# The Pearcey integral and the scaling exponents of the cuspoids

## Definitions and the result to be derived

The cuspoid integral of codimension $K\ge 1$ is

$$U(k;\mathbf x)=\int_{-\infty}^{\infty}e^{ik\phi(t)}\,dt,\qquad \phi(t)=t^N+\sum_{j=1}^{K}x_jt^j,\qquad N=K+2. \tag{1}$$

All quantities are dimensionless, $k>0$, and the control parameters $x_j$ are real. The cases $K=1,2,3$ are called the fold, the cusp and the swallowtail. Write $\Psi_K(\mathbf x)=U(1;\mathbf x)$. For the cusp put $x=x_2$ and $y=x_1$, so that $\Psi_2$ is the Pearcey integral

$$P(x,y)=\int_{-\infty}^{\infty}e^{i(t^4+xt^2+yt)}\,dt. \tag{2}$$

A **ray** is a real root of $\phi'(t)=0$. The **caustic** is the set of control parameters at which some ray also has $\phi''=0$. At a fixed point off the caustic, the stationary-phase theorem states that for $k\to\infty$ each ray contributes to $U$ the leading term

$$\left(\frac{2\pi}{k|\phi''|}\right)^{1/2}e^{ik\phi\pm i\pi/4}, \tag{3}$$

where $\phi$ and $\phi''$ are taken at the ray and the sign is that of $\phi''$. An ordinary ray therefore has an amplitude proportional to $k^{-1/2}$. Expression (3) diverges on the caustic, and amplitudes there will be compared with this ordinary $k^{-1/2}$.

Three statements are to be derived, each by two routes.

1. Near $\mathbf x=0$ the amplitude exceeds that of an ordinary ray by a factor proportional to $k^{\beta}$, and the fringes along $x_j$ have widths proportional to $k^{-\sigma_j}$, with
$$\beta=\frac12-\frac1{K+2},\qquad \sigma_j=1-\frac{j}{K+2}. \tag{4}$$
2. The caustic of the cusp is $8x^3+27y^2=0$.
3. The value at the cusp point is $P(0,0)=\tfrac12\Gamma(\tfrac14)\,e^{i\pi/8}$.

At each question marked **Predict**, write down an answer before reading on.

### Giving the integral a meaning

The integrand of (1) has modulus one on the real axis, so convergence has to come from cancellation.

> **Predict.** Along which direction in the complex $t$ plane does $e^{ikt^N}$ become a decaying real exponential?

On the half-line $t=re^{i\pi/(2N)}$ we have $it^N=-r^N$. To move the right half of the path there, consider the arc $t=Re^{i\vartheta}$ with $0\le\vartheta\le\pi/(2N)$. The inequalities $\sin N\vartheta\ge 2N\vartheta/\pi$ and $|\sin j\vartheta|\le j\vartheta$ give, for large enough $R$,

$$\operatorname{Im}\phi\ge\vartheta\Big(\frac{2N}{\pi}R^N-\sum_j j|x_j|R^j\Big)\ge\frac{N}{\pi}R^N\vartheta .$$

The arc contributes at most $\pi R^{1-N}/(kN)$ in modulus, which tends to zero. By Cauchy's theorem the real integral converges and equals the rotated one. The left half moves in the same way to $t=-re^{i\pi/(2N)}$ for even $N$ and to $t=-re^{-i\pi/(2N)}$ for odd $N$.

On the rotated path the integrand decays faster than any exponential. We may therefore differentiate under the integral sign and integrate by parts without boundary terms, and $U$ is a smooth function of $\mathbf x$, also on the caustic.

## Route A: rescaling and evaluating the integral

### A1. Remove the large parameter

At $\mathbf x=0$ the phase is $kt^N$, which changes by one radian between $t=0$ and $t=k^{-1/N}$.

> **Predict.** If this length is taken as the unit of $t$, what power of $k$ multiplies the integral, and what power multiplies each $x_j$?

Substitute $t=k^{-1/N}v$. The differential supplies a factor $k^{-1/N}$, and the phase becomes

$$k\phi=v^N+\sum_{j=1}^{K}k^{1-j/N}x_j\,v^j .$$

The limits are unchanged, so for every $k>0$

$$U(k;\mathbf x)=k^{-1/N}\,\Psi_K(\mathbf X),\qquad X_j=k^{1-j/N}x_j. \tag{5}$$

A maximum or minimum of $|\Psi_K|$ lies at a fixed $\mathbf X$. In the original variables it lies at $x_j=k^{-(1-j/N)}X_j$, so distances between fringes along $x_j$ shrink as $k^{-\sigma_j}$ with $\sigma_j=1-j/N$.

At a fixed $\mathbf X$ where $\Psi_K\ne0$, the ratio of $|U|$ to the amplitude of an ordinary ray is proportional to $k^{-1/N}/k^{-1/2}$. This gives $\beta=1/2-1/N$ and establishes (4). The first three cases are:

| Cuspoid | $K$ | $\beta$ | $\sigma_1$ | $\sigma_2$ | $\sigma_3$ |
|---|---|---|---|---|---|
| fold | 1 | 1/6 | 2/3 | – | – |
| cusp | 2 | 1/4 | 3/4 | 1/2 | – |
| swallowtail | 3 | 3/10 | 4/5 | 3/5 | 2/5 |

### A2. Evaluate the integral at the origin

For the enhancement to hold at the origin itself, $\Psi_K(0)$ must differ from zero.

> **Predict.** The two halves of the path each give a real integral times a phase factor. Are the two phase factors equal or opposite?

On the right half put $t=re^{i\pi/(2N)}$ and then $w=r^N$:

$$\int_0^\infty e^{it^N}dt=e^{i\pi/(2N)}\int_0^\infty e^{-r^N}dr=\frac{e^{i\pi/(2N)}}{N}\int_0^\infty w^{1/N-1}e^{-w}\,dw=\frac{\Gamma(1/N)}{N}\,e^{i\pi/(2N)} .$$

For even $N$ the left half is equal to the right half. For odd $N$ it is the complex conjugate, with the opposite phase. Hence

$$\Psi_K(0)=\frac{2}{N}\,\Gamma\!\left(\frac1N\right)\times\begin{cases}e^{i\pi/(2N)}, & N\text{ even},\\ \cos\dfrac{\pi}{2N}, & N\text{ odd}.\end{cases} \tag{6}$$

Neither expression vanishes for $N\ge3$. With $N=4$,

$$P(0,0)=\tfrac12\,\Gamma(\tfrac14)\,e^{i\pi/8}, \tag{7}$$

whose modulus is 1.8128. The same substitutions with a factor $t^n$ in the integrand give, for even $n\ge0$,

$$M_n=\int_{-\infty}^{\infty} t^ne^{it^4}dt=\tfrac12\,\Gamma\!\left(\frac{n+1}{4}\right)e^{i\pi(n+1)/8}, \tag{8}$$

where the integral is understood along the rotated path.

### A3. Locate the merging rays

For the cusp, the two conditions that define the caustic are

$$\phi'=4t^3+2xt+y=0,\qquad \phi''=12t^2+2x=0 .$$

> **Predict.** Both equations are linear in $x$ and $y$. Solve them with $t$ as a parameter. On which side of $x=0$ does the caustic lie?

The second equation gives $x=-6t^2$, so the caustic lies in $x\le0$. The first then gives $y=-4t^3+12t^3=8t^3$. Since $8x^3=-12^3t^6$ and $27y^2=12^3t^6$,

$$8x^3+27y^2=0. \tag{9}$$

Conversely, each real point of (9) is reached by taking for $t$ the real cube root of $y/8$.

To count rays, read the ray equation as $y=-4t^3-2xt$. For $x>0$ the right side is monotonic and there is one ray. For $x<0$ it has a maximum and a minimum of heights $\pm8(-x/6)^{3/2}$. There are thus three rays where $8x^3+27y^2<0$ and one where $8x^3+27y^2>0$.

Under the stretch (5), both $x^3$ and $y^2$ acquire the factor $k^{3/2}$. The caustic therefore stays in place while the fringes around it shrink.

## Route B: wave equations and matching to rays

This route uses none of the results (5) to (9). It finds differential equations for $U$, determines the fringe scales from them, and fixes the amplitude from the behaviour far from the origin.

### B1. Find the equations

Define the operator $D=(ik)^{-1}\partial/\partial x_1$ and the polynomial

$$Q(p)=Np^{N-1}+\sum_{j=1}^{K}jx_jp^{j-1}=\phi'(p).$$

> **Predict.** Acting on (1), $D$ brings down a factor $t$. Which differential equation expresses the fact that the integral of a total derivative vanishes?

The integral of $\phi'(t)e^{ik\phi}$ is zero, and each power of $t$ in it may be replaced by the same power of $D$. In addition, $(ik)^{-1}\partial/\partial x_j$ brings down $t^j$, as $D^j$ does. Thus

$$Q(D)\,U=0,\qquad \frac1{ik}\frac{\partial U}{\partial x_j}=D^jU\quad(j=2,\dots,K). \tag{10}$$

As a function of $x_1$, $U$ is the Fourier transform of a bounded function, and so it is a tempered distribution. Within that class, (10) determines $U$ up to a constant factor. To see this, write a tempered solution as $\int \hat u(p)\,e^{ikx_1p}dp$. Then $D$ becomes $p$ and $x_1$ becomes $(i/k)\partial/\partial p$, so that

$$\frac{\partial\hat u}{\partial p}=ik\Big(Np^{N-1}+\sum_{j=2}^{K}jx_jp^{j-1}\Big)\hat u,\qquad \frac{\partial\hat u}{\partial x_j}=ikp^j\,\hat u .$$

These linear first-order equations fix the dependence of $\hat u$ on each of its variables and leave one free constant, which may depend on $k$.

### B2. Balance the terms

Put $x_j=k^{-\sigma_j}X_j$ with unknown exponents. Then $D=k^{\sigma_1-1}\tilde D$, where $\tilde D=-i\,\partial/\partial X_1$.

> **Predict.** Can the exponents be chosen so that $k$ disappears from all of (10)? Start with the highest derivative and the term $x_1$ in $Q(D)$.

These two terms carry the same power of $k$ if

$$(N-1)(\sigma_1-1)=-\sigma_1,\qquad\text{that is,}\qquad \sigma_1=1-\frac1N .$$

The second equation of (10) requires $\sigma_j-1=j(\sigma_1-1)$, which gives

$$\sigma_j=1-\frac jN .$$

No freedom is left, so the other terms of $Q(D)$ have to be checked. The term $jx_jD^{j-1}$ carries the exponent $-\sigma_j-(j-1)/N=-(N-1)/N$, which is the same for each $j$ and equal to that of the highest derivative.

In the variables $X_j$ the equations are therefore those for $k=1$. By the uniqueness shown in B1,

$$U(k;\mathbf x)=C(k)\,\Psi_K(\mathbf X). \tag{11}$$

This proves the fringe exponents. The factor $C(k)$ is still open, because linear homogeneous equations do not fix a normalisation.

### B3. Construct the ray solutions and find where they fail

Insert $Ae^{ikS}$ into the first equation of (10) and write $p=\partial S/\partial x_1$. Each $D$ either acts on the exponential and gives $p$, or acts on a prefactor and gives a derivative divided by $ik$. Collecting the terms with no such derivative and with one,

$$Q(D)\,Ae^{ikS}=e^{ikS}\left[QA+\frac1{ik}\left(Q'\frac{\partial A}{\partial x_1}+\frac12Q''\frac{\partial p}{\partial x_1}A\right)+O(k^{-2})\right],$$

where primes on $Q$ denote derivatives with respect to $p$.

The leading order requires $Q(p)=0$. Together with $\partial S/\partial x_j=p^j$ from the second equation of (10), this is solved by $S=\phi(p)$. The next order, multiplied by twice the amplitude $A$, reads $\partial(A^2Q')/\partial x_1=0$. Along $x_1$, then,

$$A\propto|Q'(p)|^{-1/2}. \tag{12}$$

For the cusp, $Q=4p^3+2xp+y$ has three roots $p_1,p_2,p_3$, and a ray solution diverges where $Q'$ vanishes at one of them.

> **Predict.** How can you detect that one of the three numbers $Q'(p_i)$ is zero without solving the cubic?

Form their product, which is symmetric in the roots and hence a polynomial in $x$ and $y$. Vieta's relations are $\sum p_i=0$, $\sum_{i<l}p_ip_l=x/2$ and $p_1p_2p_3=-y/4$. They imply

$$\sum_ip_i^2=-x,\qquad \sum_{i<l}p_i^2p_l^2=\frac{x^2}{4},\qquad (p_1p_2p_3)^2=\frac{y^2}{16}.$$

Multiplying out,

$$\prod_{i=1}^3(12p_i^2+2x)=\frac{12^3y^2}{16}+\frac{12^2x^3}{2}-12x(2x)^2+(2x)^3=4\,(8x^3+27y^2).$$

The product vanishes when $Q$ has a repeated root. A repeated root of a real cubic is real, since otherwise its conjugate would be repeated too and there would be four roots. It is therefore a ray, and the caustic is $8x^3+27y^2=0$.

### B4. Match the amplitude

The boundary condition is that, far from the origin, $U$ consists of the real rays with the normalisation (3). We impose it on two half-axes.

- On $x_1=-a\to-\infty$, with the other $x_j$ zero, the substitution $t=a^{1/(N-1)}v$ shows that (3) applies with $ka^{N/(N-1)}$ as the large parameter.
- On $y=0$, $x\to+\infty$ for the cusp, the substitution $t=x^{1/2}v$ shows that it applies with $kx^2$ as the large parameter.

On the first half-axis the positive ray has

$$p=\left(\frac aN\right)^{1/(N-1)},\qquad S=-(N-1)p^N,\qquad Q'=N(N-1)p^{N-2}.$$

For odd $N$ there is a second ray at $-p$, with the same amplitude and the opposite phase. By (3), the amplitude is proportional to $k^{-1/2}a^{-(N-2)/[2(N-1)]}$.

> **Predict.** Follow this amplitude inward until $a$ is a fixed multiple of the fringe scale $k^{-\sigma_1}$. By what power of $k$ has it grown?

Put $a=k^{-(N-1)/N}|X_1|$. The phase $kS$ becomes a function of $X_1$ that is free of $k$, and the amplitude becomes proportional to

$$k^{-1/2}\;k^{(N-2)/(2N)}\;|X_1|^{-(N-2)/[2(N-1)]} .$$

Comparison with (11) as $X_1\to-\infty$, together with $C(1)=1$, gives $C(k)=k^{-1/2}k^{(N-2)/(2N)}=k^{-1/N}$. The gain over an ordinary ray is

$$\beta=\frac{N-2}{2N}=\frac12-\frac1{K+2}.$$

### B5. Carry the solution to the cusp point

For the cusp at $k=1$ we have $D=-i\,\partial/\partial y$, and (10) reads

$$(4D^3+2xD+y)P=0,\qquad -i\frac{\partial P}{\partial x}=D^2P .$$

> **Predict.** The first equation contains odd powers of $D$, while the second converts even powers into derivatives along $x$. What operation yields a closed equation on the axis $y=0$?

Apply $D$ once more to the first equation. Since $D(yP)=yDP-iP$, setting $y=0$ leaves $4D^4P+2xD^2P-iP=0$. For $f(x)=P(x,0)$ this is

$$4f''+2ixf'+if=0. \tag{13}$$

The substitution $f=e^{-ix^2/8}g$ removes the first derivative and gives $g''+x^2g/16=0$. For $x>0$, put $g=\sqrt x\,W(z)$ with $z=x^2/8$. Then

$$z^2W''+zW'+\left(z^2-\tfrac1{16}\right)W=0,$$

which is Bessel's equation of order $1/4$. In terms of Hankel functions,

$$f=\sqrt x\,e^{-ix^2/8}\left[c_1H^{(1)}_{1/4}(x^2/8)+c_2H^{(2)}_{1/4}(x^2/8)\right].$$

Their limiting forms for positive $z$ and $\nu>0$ are

$$H^{(1,2)}_\nu(z)\sim\sqrt{\frac2{\pi z}}\;e^{\pm i(z-\nu\pi/2-\pi/4)}\quad(z\to\infty),\qquad H^{(1)}_\nu(z)\sim-\frac i\pi\,\Gamma(\nu)\left(\frac2z\right)^{\nu}\quad(z\to0).$$

> **Predict.** For $x>0$ and $y=0$, how many rays are there, and which Hankel function has the matching phase?

Here $Q=2p(2p^2+x)$ has the single real root $p=0$, with $S=0$ and $Q'=2x$. The boundary condition is therefore $f\sim\sqrt{\pi/x}\,e^{i\pi/4}$. The term with $c_2$ oscillates as $e^{-ix^2/4}$ with an amplitude of the same order $x^{-1/2}$, so $c_2=0$. The term with $c_1$ tends to $4c_1e^{-3i\pi/8}/\sqrt{\pi x}$, so $c_1=(\pi/4)e^{5i\pi/8}$. Thus

$$P(x,0)=\frac\pi4\,e^{5i\pi/8}\sqrt x\;e^{-ix^2/8}H^{(1)}_{1/4}(x^2/8),\qquad x>0. \tag{14}$$

As $x\to0$, the factor $(2/z)^{1/4}=2/\sqrt x$ cancels the $\sqrt x$ in front. Since $P$ is continuous,

$$P(0,0)=\frac\pi4\,e^{5i\pi/8}\left(-\frac{2i}{\pi}\right)\Gamma(\tfrac14)=\tfrac12\,\Gamma(\tfrac14)\,e^{i\pi/8}.$$

All three statements have now been obtained a second time.

## What each route assumes

**Both routes** start from (1): a polynomial phase, a constant weight in the integrand, a path along the whole real line, real $x_j$ and positive $k$. Both use the rotated path to give the integral a meaning, and both take the ordinary ray (3) as the reference for $\beta$.

**Route A** assumes that the integral itself is available for manipulation. Its scaling law rests on two facts: each term of $\phi$ is a power of $t$, and the path is unchanged by a stretch. No limit in $k$ is taken in (5). The value (7) needs Cauchy's theorem and Euler's integral for $\Gamma$. The caustic follows from its definition by merging stationary points.

**Route B** takes from the integral the equations (10), smoothness, temperedness in $x_1$, and the ray normalisation on two half-axes. Temperedness makes the solution unique up to a factor, and the ray normalisation fixes that factor. The caustic appears as the set where the leading ray amplitude (12) diverges. The value at the cusp point needs the two limiting forms of the Hankel functions.

> **Predict.** Suppose the boundary condition in Route B were multiplied by a factor $b(k)$. Which of the three statements would change?

The exponents $\sigma_j$ and the caustic were found before the boundary condition was used, so they would stay. The exponent $\beta$ would stay as well, because $b(k)$ multiplies the focal amplitude and the ray amplitude alike. The value at the cusp point would be multiplied by $b(1)$.

## Application: angular focusing of a kicked rotor

### The model

Take a rigid rotor confined to a plane as a model of a diatomic process-gas molecule such as nitrogen. It has two atoms of mass 14 amu at an assumed separation of 0.1 nm. Its moment of inertia $\mathcal I$ is half the atomic mass times the squared separation, and its axis makes an angle $\theta$ with the polarisation of a laser pulse. The numbers below belong to this model.

The cycle-averaged interaction is taken as $-\tfrac14\Delta\alpha\,E_0^2\cos^2\theta$, with polarisability anisotropy $\Delta\alpha>0$ and field envelope $E_0(T)$ at time $T$. The rotor starts in its ground state, and the pulse is treated as instantaneous. Just after it,

$$\psi(\theta,0)=\frac{e^{i\kappa\cos^2\theta}}{\sqrt{2\pi}},\qquad \kappa=\frac{\Delta\alpha}{4\hbar}\int E_0^2\,dT .$$

Free rotation multiplies $e^{im\theta}$ by $e^{-im^2\tau/2}$, where $\tau=\hbar T/\mathcal I$. Convolution over the whole line with $(2\pi i\tau)^{-1/2}e^{i\theta^2/(2\tau)}$ has the same effect on each $e^{im\theta}$, by the Fresnel integral. With $s=\kappa\tau$, therefore,

$$\psi=\frac1{\sqrt{2\pi}}\sqrt{\frac{\kappa}{2\pi is}}\int_{-\infty}^{\infty}e^{i\kappa\Phi(u)}du,\qquad \Phi=\cos^2u+\frac{(\theta-u)^2}{2s}. \tag{15}$$

Define $G=2\pi|\psi|^2$, the angular density relative to the uniform one. The prefactor $\kappa^{1/2}$ in (15) cancels the $\kappa^{-1/2}$ of (3), so an ordinary ray gives a $G$ independent of $\kappa$.

### Reduction to the Pearcey integral

> **Predict.** At what time does the term in $u^2$ drop out of $\Phi$, and how does $G$ grow with $\kappa$ at that moment?

The expansion $\cos^2u=1-u^2+u^4/3-2u^6/45+\dots$ gives

$$\Phi=1+\frac{\theta^2}{2s}-\frac{\theta}{s}u+\left(\frac1{2s}-1\right)u^2+\frac{u^4}{3}-\frac{2u^6}{45}+\dots$$

The quadratic term vanishes at $s=1/2$, which is the focal time $T_f=\mathcal I/(2\kappa\hbar)$. At that time and at $\theta=0$, the derivative $\Phi'=2u-\sin2u$ has its single real zero at $u=0$, so the neighbourhood of this point determines the expansion for large $\kappa$.

Substituting $u=(3/\kappa)^{1/4}t$ produces the phase of (2), with controls

$$X=\sqrt{3\kappa}\left(\frac1{2s}-1\right),\qquad Y=-(3\kappa^3)^{1/4}\,\frac\theta s .$$

The sixth-order term becomes $-(2\sqrt3/15)\,\kappa^{-1/2}t^6$, and higher terms carry higher powers of $\kappa^{-1/2}$. For $\kappa\to\infty$ at fixed $X$ and $Y$,

$$G\sim\frac{\sqrt{3\kappa}}{2\pi s}\,|P(X,Y)|^2. \tag{16}$$

At the cusp point, (7) gives

$$G_0=\frac{\sqrt{3\kappa}}{4\pi}\,\Gamma(\tfrac14)^2, \tag{17}$$

which grows as $\kappa^{2\beta}=\kappa^{1/2}$. One unit of $Y$ corresponds at $T_f$ to the angle $\delta\theta=\tfrac12(3\kappa^3)^{-1/4}$. One unit of $X$ corresponds, to leading order, to the fraction $(3\kappa)^{-1/2}$ of $T_f$. These are the cusp exponents $3/4$ and $1/2$. Because $\psi$ has period $\pi$, the same focus forms at $\theta=\pi$.

Keeping the sixth-order term to first order multiplies $P(0,0)$ by $1-i(2\sqrt3/15)\kappa^{-1/2}M_6/M_0$. By (8), $-iM_6/M_0=\tfrac34e^{i\pi/4}\,\Gamma(\tfrac34)/\Gamma(\tfrac14)$. The squared modulus then gives the corrected focal density

$$G_1=G_0\left(1+\frac{\sqrt6}{10}\,\frac{\Gamma(3/4)}{\Gamma(1/4)}\,\kappa^{-1/2}\right), \tag{18}$$

in which the coefficient of $\kappa^{-1/2}$ is 0.0828.

### Comparison with the sum over rotational states

Writing $\cos^2\theta=(1+\cos2\theta)/2$ and using the Jacobi–Anger expansion resolves the kicked state into the levels $m=2n$:

$$G=\Big|\sum_{n=-\infty}^{\infty}i^nJ_n(\kappa/2)\,e^{2in\theta-2in^2\tau}\Big|^2. \tag{19}$$

The table gives the values at $\theta=0$ and $T=T_f$ for three assumed kick strengths.

| $\kappa$ | $T_f$ (fs) | $\delta\theta$ (rad) | $G_0$ from (17) | $G_1$ from (18) | $G$ from (19) |
|---|---|---|---|---|---|
| 10 | 55.1 | 0.0676 | 5.7294 | 5.8794 | 5.8809 |
| 40 | 13.8 | 0.0239 | 11.459 | 11.609 | 11.610 |
| 160 | 3.44 | 0.00845 | 22.918 | 23.068 | 23.068 |

Each fourfold increase of $\kappa$ doubles $G_0$. In all three rows, (18) agrees with the sum (19) to better than one part in a thousand.

### After the focal time

> **Predict.** For large $\kappa$, has the density at $\theta=0$ reached its maximum at $T_f$?

Differentiating (2) gives $\partial P/\partial x=iM_2$ at the origin. With (8) and $\Gamma(\tfrac14)\Gamma(\tfrac34)=\pi\sqrt2$,

$$\frac{\partial|P|^2}{\partial x}\bigg|_{0,0}=2\operatorname{Re}\left(iM_0^*M_2\right)=-\frac\pi2 .$$

Later times correspond to negative $X$, so the density (16) is still rising at $T_f$.

The continued rise past $T_f$ can be followed by plotting the sum (19) at $\theta=0$ against $X$, scaled as $2\pi sG/\sqrt{3\kappa}$ so that (16) predicts the single curve $|P(X,0)|^2$. The results for $\kappa$ = 10, 40 and 160 approach this curve as $\kappa$ grows. Each passes through the focal time $X=0$ with a nonzero slope and reaches its maximum later, at negative $X$.

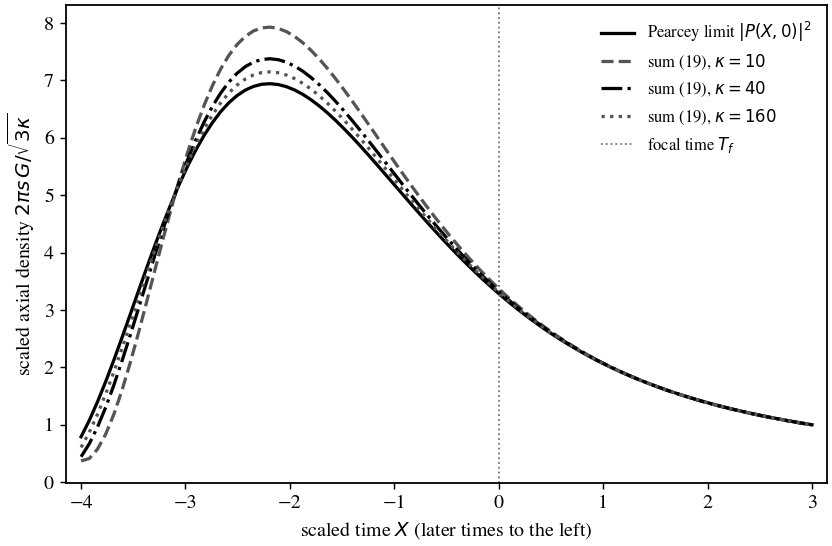

Inserting $X$ and $Y$ into (9) gives the caustic near the cusp point, with $\kappa$ cancelled:

$$\theta^2=\frac89\,s^2\left(1-\frac1{2s}\right)^3 .$$

> **Predict.** At a fixed $s>1/2$, which exponents govern the two branches of this caustic?

The rays of (15) obey $\theta=u-s\sin2u$, and they merge where $\cos2u=1/(2s)$. There $\Phi'''=4\sin2u$ is nonzero, so the local phase is cubic, and a change of $\theta$ adds a term linear in $u$. Each branch is therefore a fold, with $K=1$. Its density grows as $\kappa^{1/3}$ and its angular fringes narrow as $\kappa^{-2/3}$, compared with $\kappa^{1/2}$ and $\kappa^{-3/4}$ at the cusp point.